# Choosing a starting occupation for scandium

You are setting up mean-field calculations for Sc²⁺, Sc⁺ and Sc, and want the lowest-energy sharing of outer electrons between 3d and 4s for each. The costs below come from Hartree-Fock theory, without electron correlation. They use orbitals frozen from neutral 3d¹4s² and energies averaged over each configuration's spin and orbital arrangements.

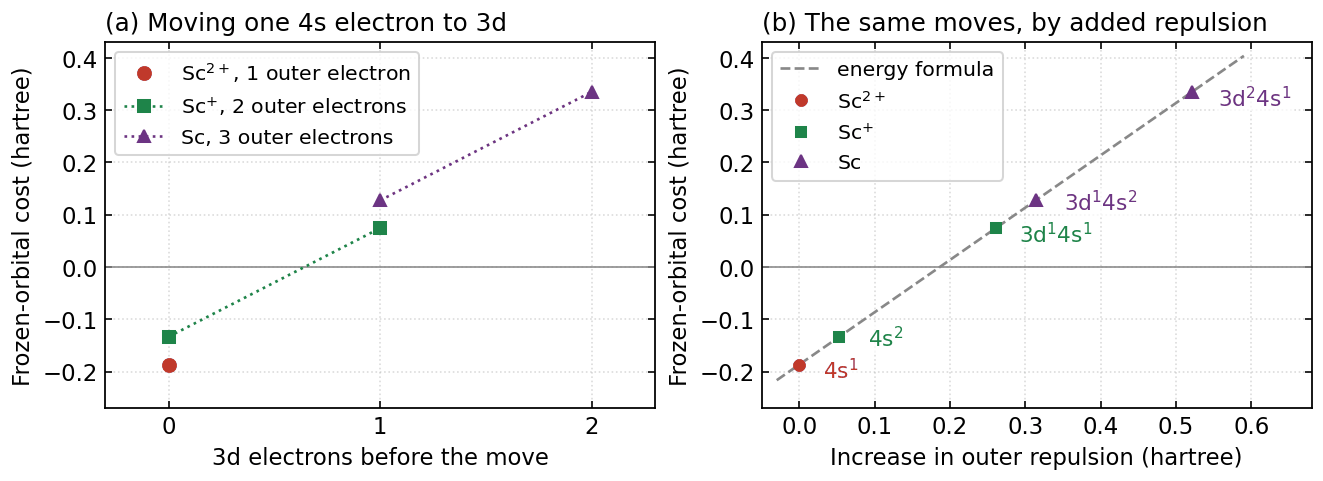

## Panel (a): when to stop

**Green squares.** Start Sc⁺ as 4s². The left square is below zero, so make that move. The right square is the cost of the next one: stop before it. Since the cost rises with each move, the first positive point marks the minimum. Choose 3d¹4s¹.

**The two markers above “1”.** Both moves start with one 3d electron, but the triangle has an additional 4s electron present. That spectator raises the cost by only about 0.05 hartree. Following either dotted line replaces a 4s spectator by a 3d one, which raises it by about 0.2. The kind of neighbour matters more than the addition of a 4s neighbour.

## Panel (b): the repulsion budget

**Where the dashed line meets zero.** Read down to the horizontal axis. This is the added repulsion that exactly uses up the one-electron energy gained by entering 3d. The red circle shows the same gain as a depth below zero, because no other outer electron is present. Choose 3d¹ for Sc²⁺.

**The purple triangle labelled 3d¹4s².** Labels name the configuration before the move. This one is already past the budget, so keep 3d¹4s² for neutral Sc.

**The green square just above zero.** This is the narrowest margin against a further move, about 0.07 hartree. Letting the orbitals relax leaves 0.051, so the choice holds; for neutral Sc, 0.072 remains. All three choices therefore contain one 3d electron: from Sc²⁺ to Sc, the added electrons go into 4s.